# Dropping parity from the amplitude for spin 1/2 on spin 0

## Premises

I take a nonrelativistic electron scattered elastically by a fixed spin-0 target. The interaction is Hermitian, of short range, and invariant under rotations and time reversal. The assumption I examine is that it also conserves parity.

I use atomic units, $\hbar=m_e=e^2/4\pi\varepsilon_0=1$, so the energy is $k^2/2$. The incoming and outgoing directions $\hat{\mathbf k}$ and $\hat{\mathbf k}'$ enclose the angle $\theta$, and $\mathbf n=\hat{\mathbf k}\times\hat{\mathbf k}'/\sin\theta$. For an incident spinor $\chi$ the wave at large $r$ is $e^{i\mathbf k\cdot\mathbf r}\chi+(e^{ikr}/r)M\chi$.

## Where parity enters

For $0<\theta<\pi$ the vectors $\mathbf n$, $\hat{\mathbf k}'+\hat{\mathbf k}$ and $\hat{\mathbf k}'-\hat{\mathbf k}$ form an orthogonal basis. Rotational invariance therefore allows four scalar functions of $k$ and $\theta$:

$$M=f+h\,\boldsymbol\sigma\cdot\mathbf n+g\,\boldsymbol\sigma\cdot(\hat{\mathbf k}'+\hat{\mathbf k})+g'\,\boldsymbol\sigma\cdot(\hat{\mathbf k}'-\hat{\mathbf k}).\tag{1}$$

Time reversal sends $\hat{\mathbf k}\leftrightarrow-\hat{\mathbf k}'$ and $\boldsymbol\sigma\to-\boldsymbol\sigma$. It reverses the last term and preserves the others, so $g'=0$. Parity reverses both directions and preserves $\boldsymbol\sigma$ and $\mathbf n$, so it is parity that removes $g$.

In partial waves, rotational invariance leaves for each $j$ a $2\times2$ block of the $S$ matrix, spanned by $l=j\pm1/2$. These two states have opposite parity, so parity conservation makes the block diagonal. Unitarity then gives $S_{l\pm}=e^{2i\delta_{l\pm}}$ for $j=l\pm1/2$. With the projectors

$$\Pi_{l+}=\frac{l+1+\boldsymbol\sigma\cdot\mathbf L}{2l+1},\qquad \Pi_{l-}=\frac{l-\boldsymbol\sigma\cdot\mathbf L}{2l+1},$$

where $\mathbf L$ acts on $\hat{\mathbf k}'$, the amplitude is

$$M=\sum_{l,\pm}(2l+1)\frac{S_{l\pm}-1}{2ik}\,\Pi_{l\pm}P_l(\cos\theta).$$

Since $\mathbf L P_l=i\,\mathbf n\sin\theta\,P_l'$, with the prime on $P_l$ denoting $d/d\cos\theta$, the direct and spin-flip amplitudes are

$$f=\frac1{2ik}\sum_l\big[(l+1)(S_{l+}-1)+l(S_{l-}-1)\big]P_l,\qquad h=\frac1{2k}\sum_l(S_{l+}-S_{l-})\sin\theta\,P_l'.\tag{2}$$

## The first correction

As a model of a weak electron–nucleus force I add the contact term

$$V_P=\frac w2\big[\boldsymbol\sigma\cdot\mathbf p\;\delta^3(\mathbf r)+\delta^3(\mathbf r)\;\boldsymbol\sigma\cdot\mathbf p\big].$$

For real $w$ it is Hermitian, even under time reversal and odd under parity. I work to first order in $w$, treating $\delta^3$ as a spherical distribution that shrinks to a point after the expansion. The two-potential formula gives the change of $M$ as

$$M_1=-\frac1{2\pi}\int\Psi^{(-)\dagger}_{\mathbf k'}\,V_P\,\Psi^{(+)}_{\mathbf k}\,d^3r .$$

The distorted waves are $2\times2$ matrices that solve the parity-conserving problem:

$$\Psi^{(+)}_{\mathbf k}=\sum_{l,\pm}i^l(2l+1)\,e^{i\delta_{l\pm}}R_{l\pm}(r)\,\Pi_{l\pm}P_l(\hat{\mathbf k}\cdot\hat{\mathbf r}).$$

Here $\mathbf L$ acts on $\hat{\mathbf r}$, the real radial functions tend to $\sin(kr-l\pi/2+\delta_{l\pm})/kr$, and $\Psi^{(-)}$ carries $e^{-i\delta_{l\pm}}$ instead. I abbreviate $\delta_{0+}$ to $\delta_0$.

I take the parity-conserving potential to be no more singular than $1/r$, so that near the origin $R_0\to A$ and $R_{1\pm}\to B_\pm r$. Waves with $l\ge2$ vanish there together with their gradients. The s and p terms are

$$\Psi^{(+)}_{\mathbf k}\to Ae^{i\delta_0}+iB_-e^{i\delta_{1-}}(\boldsymbol\sigma\cdot\mathbf r)(\boldsymbol\sigma\cdot\hat{\mathbf k})+iB_+e^{i\delta_{1+}}\big[3\,\hat{\mathbf k}\cdot\mathbf r-(\boldsymbol\sigma\cdot\mathbf r)(\boldsymbol\sigma\cdot\hat{\mathbf k})\big].$$

The gradient of the s wave points along $\hat{\mathbf r}$ and averages to zero over the spherical distribution. Because $(\boldsymbol\sigma\cdot\mathbf p)(\boldsymbol\sigma\cdot\mathbf r)=-3i$ and $(\boldsymbol\sigma\cdot\mathbf p)(\hat{\mathbf k}\cdot\mathbf r)=-i\boldsymbol\sigma\cdot\hat{\mathbf k}$, the $p_{3/2}$ bracket is annihilated. At the origin I am left with

$$\Psi^{(+)}_{\mathbf k}=Ae^{i\delta_0},\qquad \boldsymbol\sigma\cdot\mathbf p\,\Psi^{(+)}_{\mathbf k}=3B_-e^{i\delta_{1-}}\,\boldsymbol\sigma\cdot\hat{\mathbf k}.$$

One term of $V_P$ differentiates the incoming wave and yields $\boldsymbol\sigma\cdot\hat{\mathbf k}$. The other differentiates the outgoing wave and yields $\boldsymbol\sigma\cdot\hat{\mathbf k}'$ with the same coefficient. Hence

$$M_1=g\,\boldsymbol\sigma\cdot(\hat{\mathbf k}'+\hat{\mathbf k}),\qquad g=\frac{\eta}{2k}\,e^{i(\delta_0+\delta_{1-})},\qquad \eta=-\frac{3wk}{2\pi}AB_-.\tag{3}$$

This is the third term of (1), with $g$ independent of angle. The amplitudes (2) are unchanged at first order.

To interpret $\eta$, I write the $j=1/2$ part of $M$ with a full block, using $\boldsymbol\sigma\cdot\hat{\mathbf k}$ to turn an $s_{1/2}$ state into a $p_{1/2}$ state:

$$2ik\,M_{1/2}=(S_{ss}-1)+(S_{pp}-1)(\boldsymbol\sigma\cdot\hat{\mathbf k}')(\boldsymbol\sigma\cdot\hat{\mathbf k})+S_{sp}\,\boldsymbol\sigma\cdot\hat{\mathbf k}+S_{ps}\,\boldsymbol\sigma\cdot\hat{\mathbf k}'.$$

Comparison with (3) gives $S_{sp}=S_{ps}=i\eta\,e^{i(\delta_0+\delta_{1-})}$. So $|\eta|$ is the magnitude of the off-diagonal element that parity had set to zero.

## What it changes in the cross section

For incident polarization $\mathbf P$ the differential cross section is $\tfrac12\mathrm{Tr}[M^\dagger M(1+\boldsymbol\sigma\cdot\mathbf P)]$. The unpolarized value $I_0=|f|^2+|h|^2$ and the asymmetry for polarization along $\mathbf n$, $A_n=2\,\mathrm{Re}(fh^*)/I_0$, acquire no term linear in $g$.

For $\mathbf P=\pm\hat{\mathbf k}$ the cross section becomes $I_0(1\pm A_L)$. The product rule for Pauli matrices and $\hat{\mathbf k}\cdot(\mathbf n\times\hat{\mathbf k}')=-\sin\theta$ give

$$A_L(\theta)=\frac{2(1+\cos\theta)\,\mathrm{Re}(f^*g)+2\sin\theta\,\mathrm{Im}(h^*g)}{I_0}.\tag{4}$$

This helicity dependence vanishes when parity holds. The optical theorem gives the total cross sections $Q_\pm=(4\pi/k)\,\mathrm{Im}[f(0)\pm2g]$, so

$$A_{\rm tot}=\frac{Q_+-Q_-}{Q_++Q_-}=\frac{\eta\,\sin(\delta_0+\delta_{1-})}{\sum_l\big[(l+1)\sin^2\delta_{l+}+l\sin^2\delta_{l-}\big]}.\tag{5}$$

Integrating $I_0A_L$ over angles gives the same numerator: the $p_{3/2}$ contributions of $f$ and $h$ cancel.

## Size for a model barium atom

I take electrons of 10 eV, so $k$ = 0.857, and a nuclear charge $Z$ = 56. The model atom has spin 0 and the potential

$$V=-Z\Big(\frac1r-\frac1{r_0}\Big)\Theta(r_0-r)+\frac\gamma2\,\delta(r-r_0)\,\boldsymbol\sigma\cdot\mathbf L ,$$

where $\Theta$ is the unit step. I let it act in s and p waves and set $S_{l\pm}=1$ for $l\ge2$. The assumed parameters, in atomic units, are the screening radius $r_0$ = 1.5, the spin–orbit strength $\gamma$ = 0.5 and the parity-odd coupling $w$ = 5 × 10⁻¹⁵. All numbers below belong to this model.

Inside $r_0$ the regular solution is proportional to

$$\phi_l=r^le^{-\kappa r}\,{}_1F_1(l+1-Z/\kappa;\,2l+2;\,2\kappa r),\qquad \kappa^2=2Z/r_0-k^2 .$$

Just outside the shell the logarithmic derivative is $\beta=\phi_l'(r_0)/\phi_l(r_0)+\gamma s$, where $s$ is the eigenvalue of $\boldsymbol\sigma\cdot\mathbf L$: $0$ for $s_{1/2}$, $-2$ for $p_{1/2}$ and $1$ for $p_{3/2}$. Outside, the radial function is $j_l\cos\delta-y_l\sin\delta$ in terms of spherical Bessel functions. Matching gives

$$\tan\delta=\frac{kj_l'-\beta j_l}{ky_l'-\beta y_l},\qquad C=\frac{j_l\cos\delta-y_l\sin\delta}{\phi_l(r_0)},$$

with the Bessel functions and their derivatives taken at argument $kr_0$, and $C$ standing for $A$, $B_-$ or $B_+$. I choose $|\delta|<\pi/2$. Adding $\pi$ reverses both $C$ and $e^{i\delta}$, which leaves $g$ unchanged.

| Wave | $\delta$ (rad) | $C$ (atomic units) |
|---|---|---|
| $s_{1/2}$ | −0.987 | 11.5 |
| $p_{1/2}$ | −0.101 | −235 |
| $p_{3/2}$ | −0.220 | −135 |

Equation (3) gives $\eta$ = 5.52 × 10⁻¹². Free waves have $A=1$ and $B_-=k/3$, so the atomic potential enlarges $|\eta|$ by a factor of 9450. With $\gamma=0$ the p phases coincide and $h$ vanishes, while the mixing survives with $\eta$ = 3.69 × 10⁻¹².

With the split phases, (2) and (4) give:

| $\theta$ | $I_0$ (bohr²/sr) | $A_n$ | $A_L$ |
|---|---|---|---|
| $\pi/4$ | 1.76 | −0.0608 | −7.61 × 10⁻¹² |
| $\pi/2$ | 0.966 | −0.172 | −5.79 × 10⁻¹² |
| $3\pi/4$ | 0.546 | −0.235 | −1.80 × 10⁻¹² |

Equation (5) gives $A_{\rm tot}$ = −6.11 × 10⁻¹². Scattering in waves with $l\ge2$ would add non-negative terms to its denominator and leave its numerator alone, so it could not raise this magnitude.

At which angles is the helicity dependence largest, and which interference supplies it? I plot $A_L(\theta)$ and the two terms of (4) for the model atom at 10 eV with $\gamma$ = 0.5 and $w$ = 5 × 10⁻¹⁵, together with $A_{\rm tot}$, the average of $A_L$ weighted by the cross section. The asymmetry shrinks from −7.99 × 10⁻¹² in the forward direction to zero at $\theta=\pi$, where $\hat{\mathbf k}'+\hat{\mathbf k}$ vanishes, and comes mainly from the interference of $g$ with $f$, the interference with $h$ being smaller and of opposite sign.

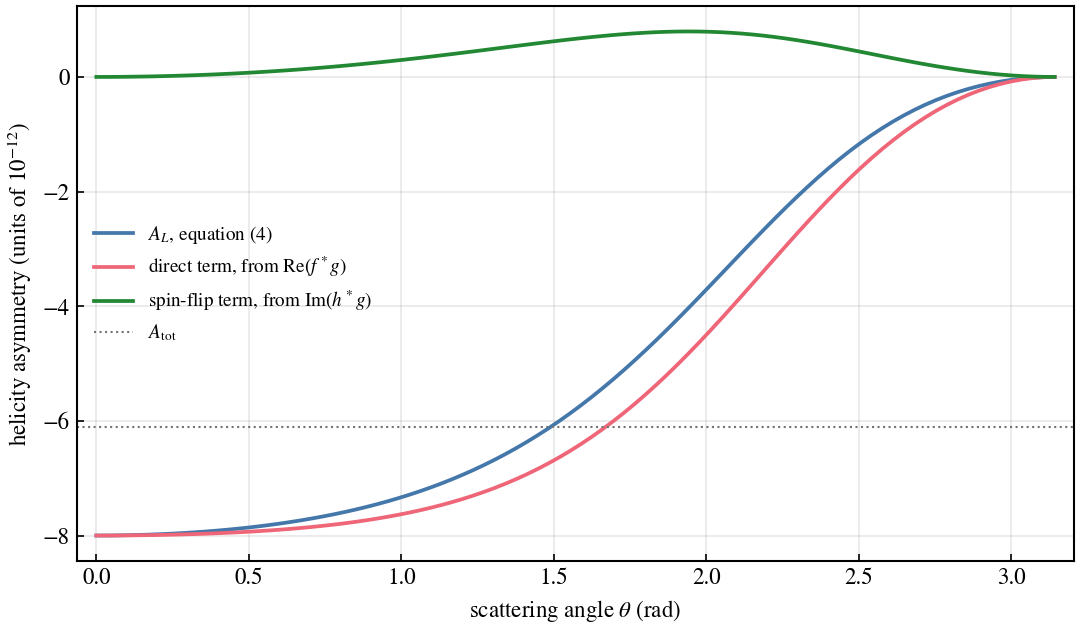

Finally I compare the new term with the spin-flip term. With $\Delta=\delta_{1+}-\delta_{1-}$ = −0.119 rad, the model has $|h|=|\sin\Delta|\sin\theta/k$, and

$$\frac{|g|\,|\hat{\mathbf k}'+\hat{\mathbf k}|}{|h|}=\frac{|\eta|}{2\,|\sin\Delta|\,\sin(\theta/2)} .$$

At $\theta=\pi/2$ this ratio is 3.29 × 10⁻¹¹, and it scales linearly with $|w|$. It grows toward the forward direction, where $h$ vanishes and $g$ does not. For the assumed coupling, the parity-odd term exceeds the spin-flip term inside a forward cone of half-angle 4.66 × 10⁻¹¹ rad.